Dear colleague,

Seven coefficients of the low-temperature series for the square-lattice Ising magnetisation give the exponent $\beta=1/8$ exactly, and nine give it when an unknown constant is added to the signal. I derive both statements below and take four parameters to their limits: the temperature, the order of the series, the offset and the exponent itself.

## The approximants

Let $f(x)=\sum_n c_nx^n$ with $c_0\neq0$. Choose polynomials $Q_1$, $Q_0$ and $P$ of degrees at most $m$, $l$ and $j$, with $Q_1(0)=1$, such that

$$Q_1f'+Q_0f-P=O(x^N),\qquad N=m+l+j+2. \tag{1}$$

These are $N$ linear equations for the $N$ free coefficients, and they use $c_0,\dots,c_N$. I assume that their solution is unique. The inhomogeneous differential approximant $\hat f$ is the solution of $Q_1\hat f'+Q_0\hat f=P$ with $\hat f(0)=c_0$.

Let $x_c$ be the smallest positive zero of $Q_1$, take it to be simple, and put $\varepsilon=1-x/x_c$. Near this point

$$\frac{Q_0}{Q_1}=\frac{\gamma}{x-x_c}+\text{analytic terms},\qquad \gamma=\frac{Q_0(x_c)}{Q_1'(x_c)}. \tag{2}$$

Integration shows that the homogeneous solution is $\varepsilon^{-\gamma}$ times an analytic function. For a particular solution, insert $\sum_k B_k(x-x_c)^k$. At order $k$ the new coefficient $B_k$ is multiplied by $(k+\gamma)Q_1'(x_c)$, so the recursion can be solved provided $\gamma$ is neither zero nor a negative integer. The series converges because $x_c$ is a regular singular point. Order zero fixes $B=B_0$, and

$$\hat f=A\,\varepsilon^{-\gamma}\left[1+a_1\varepsilon+O(\varepsilon^2)\right]+B+O(\varepsilon),\qquad B=\frac{P(x_c)}{Q_0(x_c)}. \tag{3}$$

The initial value determines $A$, which I take to be non-zero.

Setting $P=0$ leaves $N=m+l+1$ conditions and makes $-Q_0/Q_1$ the $[l/m]$ Padé approximant of $f'/f$. This is the Dlog-Padé approximant. By (2), its pole is $x_c$ and its residue is $-\gamma$. For a quantity that vanishes as $\varepsilon^\beta$ we have $\gamma=-\beta$, and the residue is $\beta$.

## Dimensions and scaling

With $Q_1$ dimensionless, $Q_0$ has the dimension of $1/x$ and $P$ that of $f/x$. Thus $\gamma$ is a pure number, while $A$ and $B$ carry the unit of $f$. The rescaled function $\mu f(x/\lambda)$, with $\lambda>0$, satisfies (1) with the polynomials $Q_1(x/\lambda)$, $Q_0(x/\lambda)/\lambda$ and $\mu P(x/\lambda)/\lambda$. The critical point is multiplied by $\lambda$, the amplitudes by $\mu$, and $\gamma$ is unchanged. Your calibration factor therefore drops out of the exponent at every order.

A shift $f\to f+b$ is absorbed by $P\to P+bQ_0$, which is an allowed polynomial if $j\ge l$. Then $B$ moves by $b$, and $x_c$, $\gamma$ and $A$ stay fixed. The Dlog-Padé approximant has no $P$ to absorb the shift, so its results can depend on the dimensionless ratio $b/c_0$.

My model has spins $s_i=\pm1$ on an infinite square lattice in zero field, with energy $-J\sum s_is_k$ summed over nearest-neighbour pairs and $J>0$. The spontaneous mean spin $M$ is dimensionless, so it depends on $J$ and $T$ through $K=J/k_BT$. I expand in $u=e^{-4K}$. A pole at $u_c$ then gives

$$\frac{k_BT_c}{J}=\frac1{K_c}=-\frac{4}{\ln u_c}.$$

The coupling sets the temperature scale and cannot enter an exponent. For temperatures in kelvin I use an assumed model coupling $J$ = 5 meV, and those temperatures belong to the model.

## The magnetisation series

The Onsager–Yang formula, valid for $0\le u\le u_c=3-2\sqrt2$, is

$$M^8=1-\frac{16u^2}{(1-u)^4}=\frac{(1+u)^2(1-6u+u^2)}{(1-u)^4}. \tag{4}$$

Expansion of its eighth root gives these coefficients:

| $n$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|---|
| $c_n$ | 1 | 0 | -2 | -8 | -34 | -152 | -714 | -3472 | -17318 |

Division of the series, using $c_0,\dots,c_6$, yields $-4uM/M'=D(u)+O(u^5)$, where

$$D(u)=1-6u+6u^3-u^4=(1-u^2)(1-6u+u^2).$$

Because $M'/M$ begins with $-4u$, the $[1/m]$ approximant has $Q_0=4u$, and its $Q_1$ is the series of $-4uM/M'$ cut off after $u^m$. The term in $u^2$ is absent, so $m=1$ and $m=2$ coincide.

| $m$ | Last coefficient used | Pole | Residue | $k_BT_c/J$ |
|---|---|---|---|---|
| 1 or 2 | $c_3$ or $c_4$ | 0.16667 | 0.11111 | 2.2324 |
| 3 | $c_5$ | 0.17173 | 0.12560 | 2.2704 |
| 4 | $c_6$ | 0.17157 | 0.12500 | 2.2692 |

The logarithmic derivative of (4) shows that the remainder $O(u^5)$ vanishes identically:

$$D\,M'+4u\,M=0. \tag{5}$$

Every $m\ge4$ therefore returns the same approximant. From $1/u_c-u_c=4\sqrt2$ and $2u_c-6=-4\sqrt2$ we obtain $D'(u_c)=-32u_c$, so the residue is

$$\beta=\frac{-4u_c}{D'(u_c)}=\frac18 .$$

The critical coupling is $K_c$ = 0.4407, and the model has $T_c$ = 131.7 K.

## Low and critical temperatures

For small $u$ the series gives

$$1-M=2u^2\left[1+4u+O(u^2)\right],$$

where $u^2=e^{-8J/k_BT}$ is the Boltzmann weight of one reversed spin. Fix a relative tolerance $\delta$ = 0.01. The correction $4u$ reaches $\delta$ at $k_BT/J=4/\ln(4/\delta)$, that is, at $T$ = 38.7 K.

Near the transition put $\varepsilon=1-u/u_c$ and write $1-6u+u^2=\varepsilon\,u_c(1/u_c-u)$. Apart from $\varepsilon$, the factors in (4) are analytic and non-zero at $u_c$. Their values and logarithmic derivatives, with $(1+u_c)^2=8u_c$ and $(1-u_c)^2=4u_c$, give the constants of (3): $B=0$, $A=2^{3/16}$ and

$$a_1=-u_c\left[\frac1{4(1+u_c)}+\frac1{2(1-u_c)}-\frac1{8(1/u_c-u_c)}\right]=-\frac{9\sqrt2-4}{64}.$$

Numerically $A$ = 1.139 and $a_1$ = −0.136.

To express this in your variable $t=1-T/T_c$, use $u=u_c\exp[-4K_ct/(1-t)]$, which gives $\varepsilon=4K_ct\,[1+(1-2K_c)t+O(t^2)]$. Then

$$M=A_t\,t^{1/8}\left[1+a_tt+O(t^2)\right],\qquad A_t=(4K_c)^{1/8}A,\qquad a_t=4K_ca_1+\frac{1-2K_c}{8}.$$

The change of variable preserves the exponent and alters the other constants to $A_t$ = 1.222 and $a_t$ = −0.226.

The slope of your double-logarithmic plot follows from (5) and $du/dt=-4K_cu/(1-t)^2$:

$$\beta_{\rm eff}=\frac{d\ln M}{d\ln t}=\frac{16K_c\,t\,u^2}{(1-t)^2D(u)}. \tag{6}$$

It equals $1/8+a_tt+O(t^2)$ near $T_c$, and the factor $u^2$ drives it to zero as $T\to0$. To first order its relative departure from $1/8$ is below $\delta$ for $t<\delta/(8|a_t|)$ = 0.00554, that is, within 0.73 K of $T_c$.

I define the crossover between the two regimes by $\beta_{\rm eff}=1/16$. The first-order form places it at $t=1/(16|a_t|)$ = 0.277. Solving with the full expression (6) gives $t$ = 0.264, or $T$ = 96.9 K.

## Low and high orders

The low-order regime is in the table: the residue is $1/9$ for $m=1$ and $m=2$, is 0.48 per cent too high for $m=3$, and reaches its limit at $m=4$. The coefficients approach their own limiting form as a power of $1/n$, as follows.

The singularity of $M$ nearest the origin is $u_c$, so Darboux's theorem allows the expansion (3) to be converted term by term at large $n$. The coefficient of $u^n$ in $\varepsilon^{-\gamma}$ is $u_c^{-n}\,\Gamma(n+\gamma)/[\Gamma(\gamma)\,n!]$. Lowering $\gamma$ by one multiplies it by $(\gamma-1)/(n+\gamma-1)$. With $\gamma=-1/8$,

$$c_n=A\,u_c^{-n}\,\frac{\Gamma(n-1/8)}{\Gamma(-1/8)\,n!}\left[1-\frac{9a_1}{8n}+O(n^{-2})\right],$$

where the bracket is an asymptotic series in $1/n$. Successive coefficients have the ratio

$$u_c\frac{c_n}{c_{n-1}}=1-\frac{9}{8n}+\frac{9a_1}{8n^2}+O(n^{-3}).$$

If you know $u_c$ and read the exponent from this ratio, you obtain

$$\beta_n\equiv n\left(1-u_c\frac{c_n}{c_{n-1}}\right)-1=\frac18-\frac{9a_1}{8n}+O(n^{-2}).$$

The leading relative error, $9|a_1|/n$, falls to $\delta$ at $n\approx$ 120. The tabulated coefficients give $\beta_6$ = 0.164, at the order where the Dlog-Padé approximant already gives $1/8$. The approximant contains $a_1$ and all higher corrections because (5) holds identically.

## Small and large offsets

Suppose that your signal is $f=M+b$, with a constant $b\ge0$ measured in units of the saturation value of $M$. The series gives $-4u/M'=D+R+O(u^5)$, with $R=2u^2-4u^3-10u^4$. Hence

$$-\frac{4uf}{f'}=(1+b)\,D_\eta(u)+O(u^5),\qquad D_\eta=D+\eta R,\qquad \eta=\frac{b}{1+b},$$

and the $[1/4]$ Dlog-Padé approximant is $-4u(1-\eta)/D_\eta$. For $0\le\eta\le1$ and $0\le u\le1/5$ we have $D_\eta'\le-6+4u+18u^2<0$. Since $D_\eta(0)=1$ and $D_\eta(1/5)<0$, this interval holds one simple zero $u_\eta$. The residue there is

$$\beta_b=\frac{\rho(\eta)}{1+b},\qquad \rho(\eta)=-\frac{4u_\eta}{D_\eta'(u_\eta)}.$$

Differentiating $D_\eta(u_\eta)=0$ gives $du_\eta/d\eta=-R/D_\eta'$, and therefore

$$\kappa(\eta)\equiv\frac{d\ln\rho}{d\eta}=-\frac{R}{uD_\eta'}-\frac{R'}{D_\eta'}+\frac{R\,D_\eta''}{(D_\eta')^2},$$

with primes denoting derivatives in $u$, taken at $u_\eta$.

**Small offset.** Here $\eta=b+O(b^2)$ and $\rho(0)=1/8$, so

$$\beta_b=\frac18\left\{1-[1-\kappa(0)]\,b+O(b^2)\right\},\qquad \frac{\Delta T_c}{T_c}=\frac{b}{4K_c}\,\frac{R(u_c)}{32u_c^2}+O(b^2),$$

where $\Delta T_c$ is the error in the inferred critical temperature. The relative errors are $-$0.938 $b$ in the exponent and 0.0181 $b$ in the temperature, so the exponent is 52 times as sensitive. For an assumed offset $b$ = 0.05, the approximant gives $\beta_b$ = 0.1194 and a critical temperature that is too high by 0.11 K.

**Large offset.** Here $\eta=1-1/b+O(b^{-2})$, so

$$\beta_b=\frac{\rho(1)}{b}\left[1-\frac{1+\kappa(1)}{b}+O(b^{-2})\right],$$

with $\rho(1)$ = 0.133 and $\kappa(1)$ = 0.0550. The inferred exponent tends to zero, while the inferred critical temperature tends to 134.1 K. The two leading forms, $1/8$ and $\rho(1)/b$, cross at $b=8\rho(1)$ = 1.06.

**The inhomogeneous approximant.** Substituting $M=f-b$ in (5) gives

$$D\,f'+4u\,f=4b\,u.$$

This has the form (1) with $(m,l,j)=(4,1,1)$, so $N=8$ and nine coefficients are needed. The offset enters the two lowest orders of (1), which fix $P$. The other six equations do not contain $b$, and with the tabulated $c_n$ their determinant is non-zero. The solution is therefore unique, and (2) and (3) return $u_c=3-2\sqrt2$, $\gamma=-1/8$ and $B=b$ for every offset.

The inferred exponent is plotted against the offset $b$ on logarithmic axes, for both approximants to $f=M+b$. The $[1/4]$ Dlog-Padé value $\beta_b$ lies close to $1/8$ at small offset, has fallen to about half of that where the two leading forms cross, at $b$ = 1.06, and then approaches $\rho(1)/b$. The inhomogeneous approximant, with two more coefficients, gives $-\gamma=1/8$ throughout.

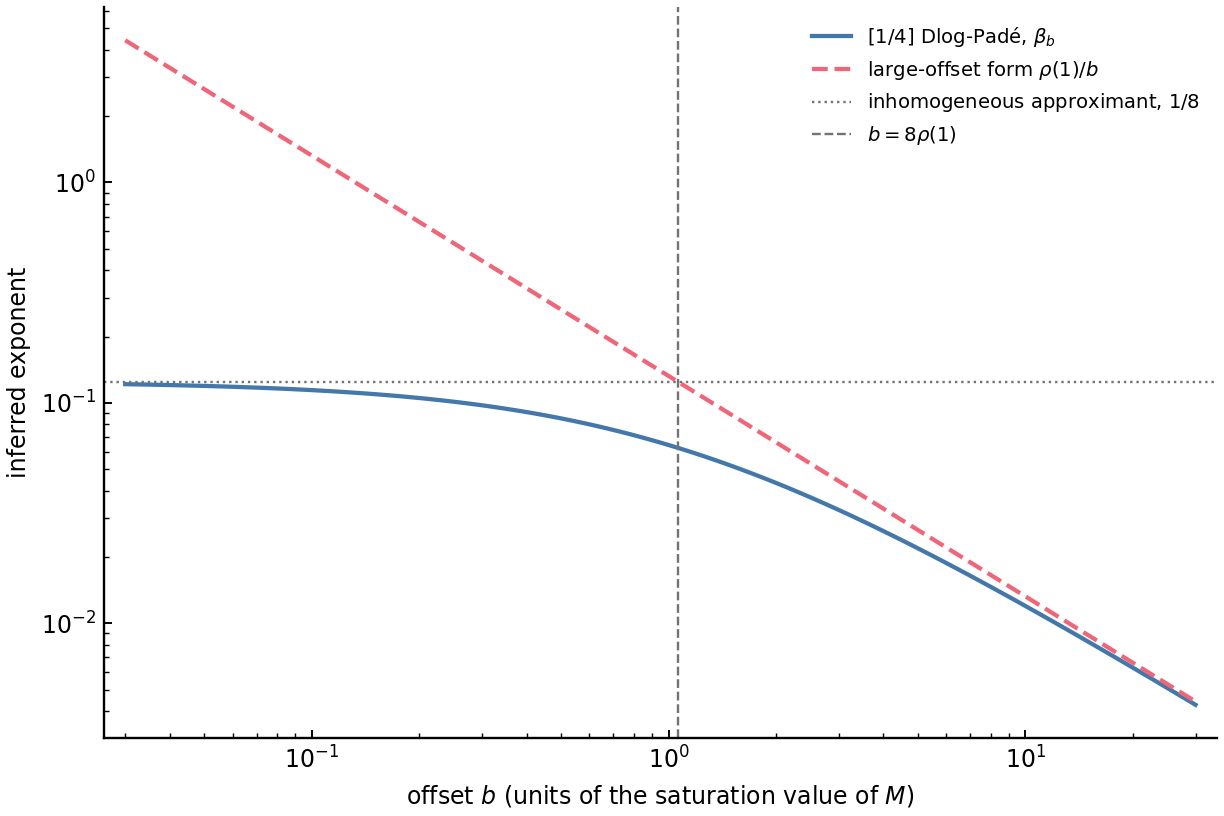

## Small and large exponents

To isolate the exponent, take $Q_1=1-x/x_c$, $Q_0=-\gamma/x_c$ and $P=(S-\gamma c_0)/x_c$, with $S$ a constant. In terms of $L=\ln(1/\varepsilon)$ the solution is

$$f=c_0+S\,\frac{e^{\gamma L}-1}{\gamma}=A\varepsilon^{-\gamma}+B,\qquad A=\frac S\gamma,\qquad B=c_0-\frac S\gamma.$$

The controlling parameter is $\gamma L$. For $|\gamma|L\ll1$,

$$f=c_0+SL\left[1+\tfrac12\gamma L+O(\gamma^2L^2)\right].$$

As $\gamma\to0$ at fixed $S$, the amplitudes $A$ and $B$ diverge while the polynomials stay finite. The case $\gamma=0$, excluded from (3), is thus a logarithm.

For $|\gamma|L\gg1$ the change $f-c_0$ is $A\varepsilon^{-\gamma}(1-\varepsilon^\gamma)$ if $\gamma>0$ and $-A(1-\varepsilon^{|\gamma|})$ if $\gamma<0$. In both cases the relative correction is $e^{-|\gamma|L}$. The crossover from the logarithmic regime lies at $|\gamma|L=1$, or $\varepsilon=e^{-1/|\gamma|}$. For $|\gamma|=1/8$ this is $\varepsilon$ = 3.4 × 10⁻⁴.

For $A,B>0$ the same function has the double-logarithmic slope

$$\gamma_{\rm eff}=-\frac{d\ln f}{d\ln\varepsilon}=\frac{\gamma}{1+r},\qquad r=\left(\frac{\varepsilon}{\varepsilon_\times}\right)^{\gamma},\qquad \varepsilon_\times=\left(\frac AB\right)^{1/\gamma}.$$

It equals $\gamma[1-r+O(r^2)]$ for small $r$ and $(\gamma/r)[1-1/r+O(r^{-2})]$ for large $r$, and it is $\gamma/2$ at the crossover $\varepsilon_\times$. For a divergent quantity, $r\to0$ at the critical point, so the slope tends to $\gamma$ despite the background. For a vanishing power, $r\to\infty$ and the slope tends to zero. In that case $f'/f$ has no simple pole at $x_c$ for a Dlog-Padé approximant to reproduce.

With $\gamma=-1/8$, $A=2^{3/16}$ and $B$ equal to the assumed offset, $\varepsilon_\times$ = 1.4 × 10⁻¹¹. Yet $r$ falls as the inverse eighth root of $\varepsilon$, so at $\varepsilon$ = 0.01 the slope of $A\varepsilon^{1/8}+B$ is still 7.2 per cent too small in magnitude. Subtracting the background $B=P(x_c)/Q_0(x_c)$, which the inhomogeneous approximant supplies, restores the slope $\gamma$ of this function at every $\varepsilon$.